## Latin hypercube variance of a quadratic threshold response

### Premises and notation

A device simulation returns a threshold voltage that depends on $d$ process inputs. Each input is shifted by its mean and divided by its standard deviation, which gives $x=(x_1,\dots,x_d)$. The premises are:

1. The $x_i$ are independent standard normal variables.
2. The response is quadratic, $V(x)=\sum_i a_i x_i+\sum_{i,j}B_{ij}x_ix_j$, with $B$ real and symmetric. A constant added to $V$ shifts the mean and leaves every variance below unchanged.
3. The quantity estimated is $E[V]$, by the sample mean $M=\frac1n\sum_{k=1}^n V(x^{(k)})$ over $n\ge 2$ simulated devices.

Write $S=\sum_{i<j}B_{ij}^2$ for the interaction strength. The result to be derived is

$$\mathrm{Var}\,M_{\rm random}=\frac{|a|^2+2\,\mathrm{tr}B^2}{n},\qquad \mathrm{Var}\,M_{\rm LHS}=\frac{4S}{n}+o\!\left(\frac1n\right),$$

where LHS stands for Latin hypercube sampling, and $a$ and $B$ stay fixed as $n\to\infty$.

### Step 1: split the response

Because $B$ is symmetric, each pair $i<j$ enters twice:

$$V=\sum_i g_i(x_i)+2\sum_{i<j}B_{ij}x_ix_j,\qquad g_i(x)=a_ix+B_{ii}x^2 .$$

The first sum is the additive part, since each term depends on one input. The second is the interaction part.

### Step 2: random sampling

The moments of a standard normal variable are $E[x]=E[x^3]=0$, $E[x^2]=1$ and $E[x^4]=3$. Hence $E[V]=\sum_iB_{ii}$ and

$$V-E[V]=\sum_i a_ix_i+\sum_iB_{ii}(x_i^2-1)+2\sum_{i<j}B_{ij}x_ix_j .$$

The product of any two different terms has zero mean. For $x_i$ with $x_i^2-1$ this follows from the vanishing odd moments. In every other case a factor of zero mean is independent of the rest. The squares have means $E[x_i^2]=1$, $E[(x_i^2-1)^2]=3-2+1=2$ and $E[x_i^2x_j^2]=1$. Therefore

$$\mathrm{Var}\,V=|a|^2+2\sum_iB_{ii}^2+4S .$$

Since $\mathrm{tr}B^2=\sum_{i,j}B_{ij}^2=\sum_iB_{ii}^2+2S$, this equals $|a|^2+2\,\mathrm{tr}B^2$. For $n$ independent devices the variance of the mean is this value divided by $n$.

### Step 3: the Latin hypercube

Let $\Phi$ be the standard normal distribution function and $\varphi$ its density. Divide $(0,1)$ into $n$ strata of equal length, numbered $s=1,\dots,n$. For each input $i$, draw a uniformly random permutation $\pi_i$ of these numbers, and independent uniform variables $U_{ik}$ on $(0,1)$. Set

$$x_i^{(k)}=\Phi^{-1}\!\left(\frac{\pi_i(k)-1+U_{ik}}{n}\right).$$

Permutations and uniform variables of different inputs are independent. Three properties follow:

- Each $x_i^{(k)}$ is standard normal, because its stratum is equally likely to be any of the $n$ and its position in the stratum is uniform. In one device the inputs are independent, so $E[M]=E[V]$.
- Each input visits every stratum once.
- Values of different inputs are independent, across all devices.

Define the conditional moments in stratum $s$ and their mean squares:

$$m_s=E[x|s],\quad w_s=E[x^2|s],\quad q_n=\frac1n\sum_s m_s^2,\quad p_n=\frac1n\sum_s w_s^2 .$$

With $z_s=\Phi^{-1}(s/n)$, integration of $x\varphi$ and $x^2\varphi$ over a stratum gives

$$m_s=n[\varphi(z_{s-1})-\varphi(z_s)],\qquad w_s=1+n[z_{s-1}\varphi(z_{s-1})-z_s\varphi(z_s)],$$

where $\varphi(z)$ and $z\varphi(z)$ are zero at the infinite end points.

### Step 4: variance of the additive part

Let $G_i=\frac1n\sum_kg_i(x_i^{(k)})$. Each stratum is visited once, so the sum over devices is a sum over strata and the permutation drops out. The positions in different strata are independent, which gives

$$\mathrm{Var}\,G_i=\frac1{n^2}\sum_s\mathrm{Var}(g_i|s)=\frac1n\left(E[g_i^2]-\frac1n\sum_sE[g_i|s]^2\right).$$

Here $E[g_i^2]=a_i^2+3B_{ii}^2$ and $E[g_i|s]=a_im_s+B_{ii}w_s$. Reflection $x\to-x$ exchanges stratum $s$ with $n+1-s$. It reverses the sign of $m_s$ and preserves $w_s$, so $\sum_sm_sw_s=0$. Thus

$$\mathrm{Var}\,G_i=\frac1n\left[a_i^2(1-q_n)+B_{ii}^2(3-p_n)\right].$$

### Step 5: variance of the interaction part

For $i<j$ let $P_{ij}=\frac1n\sum_kx_i^{(k)}x_j^{(k)}$. Its mean is zero. Its variance requires the correlation of one input between two different devices $k\ne l$. Their strata form an ordered pair of distinct numbers, all such pairs being equally likely, so

$$c_n=E[x_i^{(k)}x_i^{(l)}]=\frac{\sum_{s\ne t}m_sm_t}{n(n-1)}=\frac{(\sum_sm_s)^2-\sum_sm_s^2}{n(n-1)}=-\frac{q_n}{n-1}.$$

The last equality uses $\sum_sm_s=nE[x]=0$. In the square of $P_{ij}$ there are $n$ terms with $k=l$, each of mean 1, and $n(n-1)$ terms with $k\ne l$, each of mean $c_n^2$:

$$\mathrm{Var}\,P_{ij}=\frac{n+n(n-1)c_n^2}{n^2}=\frac1n\left(1+\frac{q_n^2}{n-1}\right).$$

### Step 6: no covariances

Different $G_i$ are independent. In the product of $G_l$ with $P_{ij}$, at least one of the inputs $i,j$ differs from $l$. It enters each term once, is independent of the other factors and has zero mean. The same argument applies to $P_{ij}$ and $P_{kl}$ for two different pairs, because one pair contains an input that the other lacks. All these covariances vanish.

Since $M=\sum_iG_i+2\sum_{i<j}B_{ij}P_{ij}$, the variance at finite $n$ is

$$\boxed{\mathrm{Var}\,M_{\rm LHS}=\frac1n\left[|a|^2(1-q_n)+(3-p_n)\sum_iB_{ii}^2+4S\left(1+\frac{q_n^2}{n-1}\right)\right]}$$

### Step 7: the limit of many devices

It remains to show that $q_n\to1$ and $p_n\to3$. Put $h(u)=[\Phi^{-1}(u)]^r$ with $r=1$ or $2$. The differences $1-q_n$ and $3-p_n$ are the integrals over $(0,1)$ of the squared deviation of $h$ from its stratum means, for $r=1$ and $r=2$ respectively. In each stratum the mean minimises the squared deviation. Any other function $f$ that is constant on each stratum therefore gives an upper bound:

$$0\le\int_0^1(h-\bar h)^2du\le\int_0^1(h-f)^2du .$$

Limit $\Phi^{-1}(u)$ to the interval $[-C,C]$ before taking the power, and call the result $h_C$. Then

$$\int_0^1(h-f)^2du\le2\int_0^1(h-h_C)^2du+2\int_0^1(h_C-f)^2du .$$

The first integral can be made as small as desired by a large $C$, because $E[x^{2r}]$ is finite. For that fixed $C$, $h_C$ extends to a continuous function on $[0,1]$ and is uniformly continuous. Let $f$ take the value of $h_C$ at the midpoint of each stratum. The second integral then tends to zero as $n\to\infty$. This proves both limits.

Multiply the boxed formula by $n$. The first two terms tend to zero, and so does $4Sq_n^2/(n-1)$, since $0\le q_n\le1$. What remains is $4S$:

$$\mathrm{Var}\,M_{\rm LHS}=\frac4n\sum_{i<j}B_{ij}^2+o\!\left(\frac1n\right).$$

At order $1/n$, stratification removes the linear terms and the diagonal curvature, and the interactions remain. If $a=0$ and all $B_{ii}=0$, the boxed formula gives a variance larger than that of random sampling by the factor $1+q_n^2/(n-1)$.

### Illustration: threshold of a recessed GaN HEMT

Consider a model AlGaN/GaN transistor with AlGaN thickness $t$, Al fraction $y$ and gate recess depth $g$. The barrier left under the gate has thickness $t-g$ and contains no dopants. The interface carries a positive polarisation charge $eNy$ per area, where $e$ is the elementary charge. At threshold the channel is empty, the field in the GaN is zero, and the GaN conduction band edge at the interface meets the channel Fermi level.

Gauss's law then gives a barrier field of magnitude $eNy/\varepsilon$ directed towards the gate. The conduction band edge falls by $e^2Ny(t-g)/\varepsilon$ from gate to interface, and by a further offset $\Delta E_c$ into the GaN. With gate barrier height $e\phi_B$, the threshold is

$$V_T=\phi_B-\frac{\Delta E_c}{e}-\kappa y(t-g),\qquad \kappa=\frac{eN}{\varepsilon}.$$

The model takes $\phi_B-\Delta E_c/e=v_0-v_2y^2$, with assumed $v_0$ = 0.8 V and $v_2$ = 0.7 V. It also assumes $N$ = 5 × 10¹³ cm⁻² and a constant relative permittivity of 10 for the barrier. The resulting polynomial is used for all values drawn from the normal distributions. The three inputs are independent:

| Input | Mean | Standard deviation |
|---|---|---|
| AlGaN thickness $t$ | 20 nm | $\sigma_t$ = 1 nm |
| Al fraction $y$ | 0.25 | $\sigma_y$ = 0.02 |
| Gate recess $g$ | 10 nm | $\sigma_g$ = 1 nm |

Insert $t=t_0+\sigma_tx_1$, $y=y_0+\sigma_yx_2$ and $g=g_0+\sigma_gx_3$, where the subscript 0 marks a mean. The nonzero coefficients are

$$a_1=-\kappa y_0\sigma_t,\quad a_2=-[2v_2y_0+\kappa(t_0-g_0)]\sigma_y,\quad a_3=\kappa y_0\sigma_g,$$

$$B_{22}=-v_2\sigma_y^2,\quad B_{12}=-\tfrac12\kappa\sigma_y\sigma_t,\quad B_{23}=\tfrac12\kappa\sigma_y\sigma_g .$$

Their values are $a_1$ = −226 mV, $a_2$ = −188 mV, $a_3$ = 226 mV, $B_{22}$ = −0.280 mV, $B_{12}$ = −9.05 mV and $B_{23}$ = 9.05 mV. The constant term is −1.51 V.

For $n$ = 20 simulated devices, the stratum sums give $1-q_n$ = 0.0167 and $3-p_n$ = 0.320. The contributions to $n\,\mathrm{Var}\,M$ are:

| Contribution | Random (mV²) | Latin hypercube (mV²) |
|---|---|---|
| Linear terms | 1.38 × 10⁵ | 2300 |
| Diagonal curvature | 0.157 | 0.0251 |
| Interactions | 655 | 688 |

The standard deviation of the estimated mean threshold is 83.2 mV for random sampling and 12.2 mV for the Latin hypercube. The leading term $\sqrt{4S/n}$ alone gives 5.72 mV. In this model, random sampling would need about 926 devices to reach the variance of the 20-device Latin hypercube.

The plot below shows the standard deviation of the estimated mean threshold against the number of devices, with the means and standard deviations of the three inputs held at their tabulated values. The Latin hypercube points, calculated from the boxed formula, fall faster than the random-sampling line and move towards the leading term. At $n$ = 20 they still lie above it by a factor of 2.1, because the linear terms have not yet become negligible.

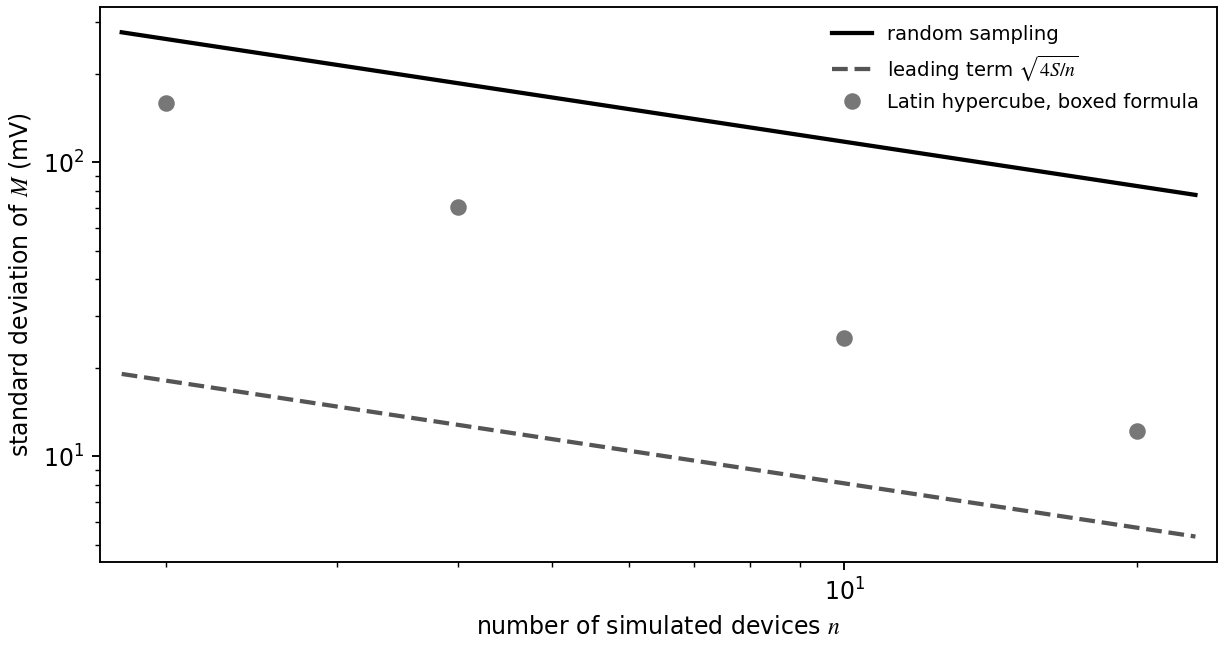

